You need the exchange energies of empty states with momenta $k$ between $1.25$ and $1.50\,k_F$ in a uniform electron gas, where $k_F$ is the Fermi momentum. Each must lie within $0.06$ of the full Fock value, in units of $k_F/\pi$. The lowest-momentum $8/18$ of the electrons count as "core", and their orbitals are not available to you, although their density is.

That leaves three candidates:

- **LDA for all electrons**, which needs only the total density.
- **Valence Fock alone**, which drops the core.
- **Valence Fock plus an LDA core increment**, which replaces exchange with the core by the change in the LDA potential when the core density is added.

The black curve is the target.

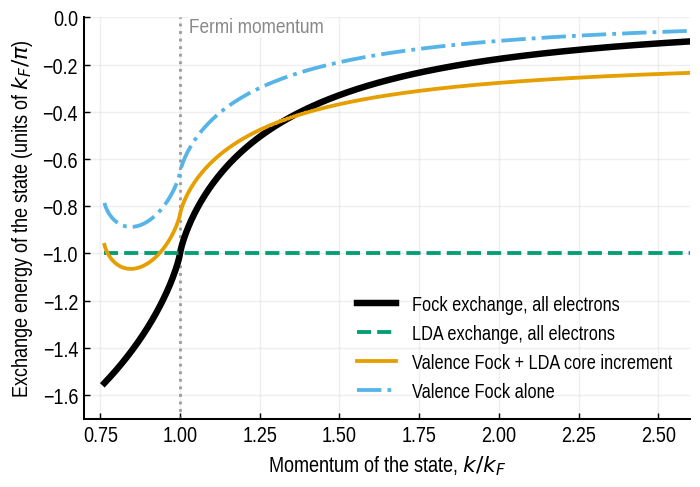

**Check the window**

Both valence-based errors come from exchange with the core. Its Fock value is the vertical distance from the blue curve down to the black one, and above $k_F$ this distance shrinks steadily as the state moves away from the core in momentum. The LDA increment is the distance from blue down to orange. It depends only on density, so it is the same for every state.

The orange curve is therefore exact where the two distances are equal, at its crossing with the black curve. Find that crossing: it lies inside the required window. The error has opposite signs on its two sides and grows in both directions, so only the ends of the window need checking.

| $k/k_F$ | Black | Orange | Orange minus black |
|---|---:|---:|---:|
| 1.25 | −0.51 | −0.48 | +0.03 |
| 1.50 | −0.33 | −0.37 | −0.04 |

The larger error is $0.04$ against an allowance of $0.06$. Valence Fock alone misses by about $0.14$ even at the upper end, its better one. The dashed LDA line is farther away still.

**Choice:** valence Fock plus the LDA core increment, with a margin of about $0.02\,k_F/\pi$.

**Move the window, and the choice changes**

For a state right at the Fermi momentum, choose LDA. The dashed and black lines meet there for a reason: the LDA exchange potential is the change in exchange energy when an electron is added, and in a uniform gas that electron enters at $k_F$. The advantage is narrow, because the black curve is very steep at this point. By $k=1.10\,k_F$ it has risen to about $-0.7$, leaving LDA wrong by about $0.3$.

For states far above $k_F$, choose valence Fock alone. Exchange with the core has become weak, while the LDA increment keeps its full size and overcorrects. The changeover comes where the black curve runs midway between blue and orange; locate it between $1.75$ and $2.00\,k_F$. At $2.50\,k_F$, dropping the core costs about $0.05$, within the original tolerance, whereas keeping the increment costs about $0.13$.

**Change the quantity, and the margin disappears**

Suppose the same window is kept, but the requirement is now the exchange contribution to the *spacing* between its two end states, again within $0.06$. From the table, the target spacing is

$$-0.33-(-0.51)=0.18,$$

while the chosen method gives

$$-0.37-(-0.48)=0.11.$$

The error is $0.07$, so the method that passed for each level separately fails for their difference. The opposite signs that kept the individual errors small now make them add.

Removing the increment does not help. The blue and orange curves are the same curve shifted vertically, so they give identical spacings. LDA gives no exchange contribution to the spacing at all. For this second specification, none of the three candidates is acceptable: the design must obtain the core orbitals and calculate their Fock exchange, because the missing part depends on the state and no constant can supply it.